**Question: Up to what temperature does a III-V compound such as GaP evaporate congruently?**

I heat a solid III-V compound AB in an effusion cell. The vapour consists of A atoms and B₂ molecules. I have straight lines for ln p of both species along the A-rich three-phase line, where solid AB, liquid A and vapour coexist. How do these lines give the highest temperature at which the solid loses A and B in equal numbers? What happens above it, and how does the calculation run for GaP?

**Answer**

Write the two lines as

ln x_L = a₁ − b₁/T for A,
ln y_L = a₂ − b₂/T for B₂,

where x = p_A/p° and y = p_B₂/p° are pressures divided by the standard pressure p°, and the index L marks the three-phase line. If b₂ > b₁ and the denominator below is positive, the limit is

T_c = (b₂ − b₁) / [a₂ − a₁ + ln(2√(M_A/M_B₂))],

with M_A the mass of an A atom and M_B₂ the mass of a B₂ molecule. Above T_c liquid A collects in the cell. The problems below build this result.

Premises used throughout:

• The vapour is an ideal mixture of A and B₂.
• Solid AB has a very narrow homogeneity range. Its Gibbs energy per formula unit is taken as a function of T alone, and its atomic ratio is set to 1:1 in atom counts.
• The liquid is treated as pure A. It forms without a nucleation barrier, and its chemical potential depends on T alone.
• No condensed phase rich in B forms, and AB stays solid at the temperatures considered.
• The cell has a thin orifice, small compared with the mean free path and small enough to leave the inside in equilibrium. Outside is vacuum, and nothing returns.
• Atoms stored in the vapour are left out of the atom balance.

**Problem 1. When do equal numbers of A and B atoms leave?**

Find the flux of a gas through the orifice and the pressure ratio at which the escaping vapour contains as many A atoms as B atoms.

*Solution.* Let n be the number density of a species and m its particle mass. The velocity component v towards the orifice has the Maxwell distribution, so the number of particles leaving per area and time is

J = n ∫₀^∞ v √(m/(2πk_BT)) exp(−mv²/(2k_BT)) dv = n √(k_BT/(2πm)).

With n = p/(k_BT) this becomes

J = p / √(2πm k_BT).

Each B₂ molecule carries two B atoms. Equal atom losses therefore require J_A = 2J_B₂, or

p_A/√M_A = 2p_B₂/√M_B₂.

With the abbreviation r = √(M_A/M_B₂), the condition is

x = 2r y.

The 2 counts atoms per molecule. The root r enters because, at equal pressure and temperature, the heavier species escapes more slowly.

**Problem 2. Which pressures does the solid settle at?**

The cell contains solid AB and no liquid. Find x and y at steady congruent loss, and show that the solid moves towards this state by itself.

*Solution.* Equilibrium of AB(s) ⇌ A(g) + ½B₂(g) fixes the product

x √y = K(T).

This leaves one degree of freedom at a given temperature: the vapour may be richer in A or richer in B₂. Congruent loss removes it. Inserting x = 2r y gives 2r y^(3/2) = K, hence

y_c = [K/(2r)]^(2/3),
x_c = (2r)^(1/3) K^(2/3).

To see that the solid approaches these values, substitute y = K²/x² into the difference of the atom losses. Apart from a positive common factor it is

g(x) = x/√M_A − 2K²/(x²√M_B₂).

Its derivative, 1/√M_A + 4K²/(x³√M_B₂), is positive, and g(x_c) = 0. If x > x_c, the solid loses more A than B and becomes poorer in A. In a stable solid the chemical potential of A rises with the A content, so x falls. If x < x_c, the same argument runs the other way. Within its homogeneity range the solid thus drifts to x_c.

**Problem 3. Where does liquid A appear?**

Derive the form of the three-phase line and the condition for the solid to remain free of liquid.

*Solution.* Two equilibria hold on the line:

A(l) ⇌ A(g), with standard enthalpy ΔH₁ and entropy ΔS₁,
2AB(s) ⇌ 2A(l) + B₂(g), with ΔH₂ and ΔS₂.

Take these four quantities as independent of temperature. In the first equilibrium the reaction Gibbs energy vanishes when

ΔH₁ − TΔS₁ + RT ln x_L = 0.

The second gives the same equation with ΔH₂, ΔS₂ and y_L, because the solid and the pure liquid have activity one. Therefore

a₁ = ΔS₁/R, b₁ = ΔH₁/R,
a₂ = ΔS₂/R, b₂ = ΔH₂/R.

The solid is in equilibrium with this vapour too, so the line obeys the product rule of Problem 2:

K = x_L √y_L.

Now let the vapour have some other x. Its chemical potential of A exceeds that of liquid A by RT ln(x/x_L). For x > x_L this is positive, and liquid A forms. The solid can remain alone with its vapour if x ≤ x_L.

**Problem 4. What is the highest temperature of congruent evaporation?**

Combine the steady state of Problem 2 with the limit of Problem 3.

*Solution.* Congruent evaporation without liquid requires x_c ≤ x_L. Insert K = x_L √y_L into x_c:

x_c/x_L = (2r)^(1/3) (x_L √y_L)^(2/3) / x_L = (2r y_L/x_L)^(1/3).

The logarithm is

ln(x_c/x_L) = D(T)/3,
D(T) = ln(2r y_L/x_L) = s − β/T,

with

s = a₂ − a₁ + ln(2r),
β = b₂ − b₁.

Take β > 0 and s > 0. Then dD/dT = β/T² is positive, so D rises steadily. It is negative at low temperature, tends to s at high temperature, and crosses zero once, at

T_c = β/s = (b₂ − b₁) / [a₂ − a₁ + ln(2√(M_A/M_B₂))].

Below T_c, x_c lies under x_L and the solid evaporates congruently. Above T_c, the congruent state would need more A pressure than liquid A permits. T_c is therefore a maximum temperature.

The signs matter. For β > 0 and s ≤ 0, D is negative at every temperature, and the premises give no upper limit. For β < 0 and s < 0, D falls with temperature, and β/s becomes a lower limit instead.

By Problem 3, β = (ΔH₂ − ΔH₁)/R. The condition β > 0 says that releasing one mole of B₂ from the solid, with liquid A left behind, costs more enthalpy than evaporating one mole of liquid A.

**Problem 5. How much A stays behind above T_c?**

The cell now contains solid AB and liquid A. Find the fraction φ of the A atoms released by the decomposing solid that remains as liquid.

*Solution.* With both condensed phases present, the pressures are pinned to x_L and y_L. The liquid holds no B, so every escaping B atom comes from one decomposed formula unit. The solid therefore releases A at the rate 2J_B₂ per orifice area, while J_A escapes. The remainder is

φ = 1 − J_A/(2J_B₂) = 1 − x_L/(2r y_L) = 1 − e^(−D).

Since s = β/T_c,

φ = 1 − exp[−β(1/T_c − 1/T)].

At T_c the fraction is zero. Above T_c it is positive and grows with temperature: the liquid accumulates. Below T_c it is negative, which means that more A leaves than the solid supplies. Liquid A already in the cell then shrinks until it is gone, and the solid returns to the congruent state of Problem 2.

**Problem 6. What changes for a free surface or a closed vessel?**

(a) A free surface emits α_A times the equilibrium flux of A and α_B times that of B₂, with constant α_A and α_B. (b) A closed, evacuated vessel is charged with AB alone. Find the limiting temperature in each case.

*Solution.* (a) Let x and y now denote the pressures that would be in equilibrium with the surface, so that the product rule of Problem 2 still holds. Equal atom losses require α_A J_A = 2α_B J_B₂, or

x = 2r f y, with f = α_B/α_A.

The derivation of Problem 4 is unchanged except that 2r becomes 2rf. Thus s becomes s + ln f, and as long as this sum is positive,

1/T_f = 1/T_c + (ln f)/β.

If B₂ is emitted less readily than A, then f < 1 and the limit rises. For f = 1 the free surface has the same limit as the effusion cell.

(b) In the closed vessel nothing escapes. Before any liquid forms, the vapour must contain equal numbers of A and B atoms, because the solid does. This gives p_A = 2p_B₂, without a mass factor. It corresponds to f = 1/r, so the temperature T_v above which liquid appears follows from

1/T_v = 1/T_c − (ln r)/β,

provided that a₂ − a₁ + ln 2 is positive. If an A atom is heavier than a B₂ molecule, r > 1 and T_v lies above T_c.

**Problem 7. Apply the result to GaP.**

Here A is Ga and B₂ is P₂, with masses 69.723 amu and 61.948 amu. The vapour-pressure lines are those of a model of GaP with assumed parameters:

a₁ = 15.5, b₁ = 32000 K for Ga,
a₂ = 26, b₂ = 43000 K for P₂,
p° = 100000 Pa.

Find T_c, then examine the cell at 900 K and at 1050 K. The temperatures, pressures and fluxes below are results of this model.

*Solution.* By Problem 3 the slopes correspond to ΔH₁ = 266 kJ per mole of Ga and ΔH₂ = 358 kJ per mole of P₂.

**The limit.** The mass factor is r = 1.061, so ln(2r) = 0.7523. Then

β = 11000 K,
s = 11.252,
T_c = β/s = 977.6 K.

Both β and s are positive, so this is an upper limit. At T_c the three-phase line gives p_Ga = 0.00328 Pa and p_P₂ = 0.00154 Pa. Their ratio is 2.122, which equals 2r as Problem 1 demands.

The temperature is varied in the plot, which shows the Ga pressure needed for congruent loss from the effusion cell divided by that of liquid Ga, x_c/x_L, with the masses and the four line parameters held fixed. The ratio rises with temperature and reaches 1 at T_c = 977.6 K. To the left the solid can evaporate congruently without liquid; to the right the congruent state would need more Ga pressure than liquid Ga permits.

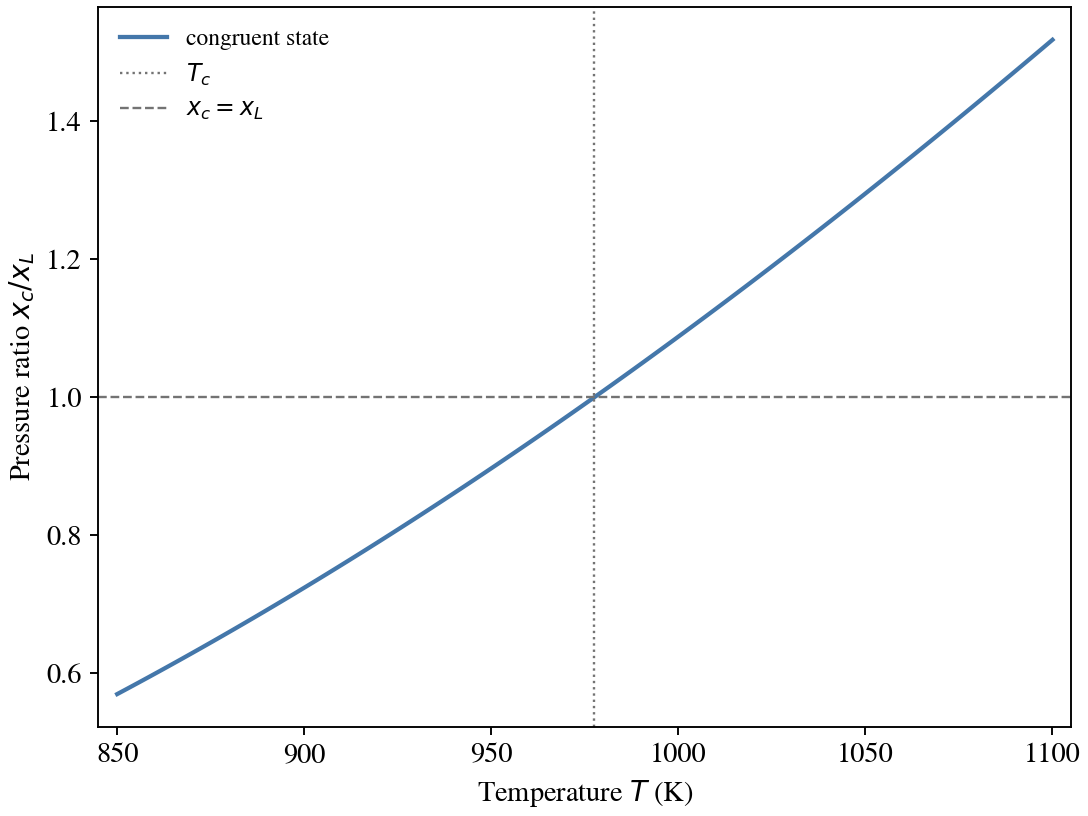

**Below the limit, at 900 K.** The congruent state has p_Ga = 1.41 × 10⁻⁴ Pa, while liquid Ga would need 1.95 × 10⁻⁴ Pa. The ratio is 0.724, below one, so the solid evaporates without forming liquid. The flux through the orifice is 1.48 × 10¹⁴ Ga atoms per cm² and second, and the same number of P atoms.

**Above the limit, at 1050 K.** The congruent state would need a Ga pressure 1.30 times that of liquid Ga, so liquid forms. On the three-phase line the fluxes per cm² and second are

J_Ga = 3.05 × 10¹⁶ atoms,
2J_P₂ = 6.63 × 10¹⁶ atoms of P.

The fraction of released Ga that stays behind is φ = 0.540. Through an orifice of 1 mm², this leaves 0.149 mg of liquid Ga after 3600 s, if solid GaP remains throughout.

**Other arrangements.** In a closed vessel the limit of the model is T_v = 982.7 K. This is higher than T_c because a Ga atom is heavier than a P₂ molecule. For a free surface with an assumed ratio f = 0.5, the limit rises to T_f = 1042 K.

For the effusion cell, the model of GaP thus evaporates congruently up to 977.6 K. Above that temperature phosphorus leaves faster than gallium, and the difference remains as liquid Ga.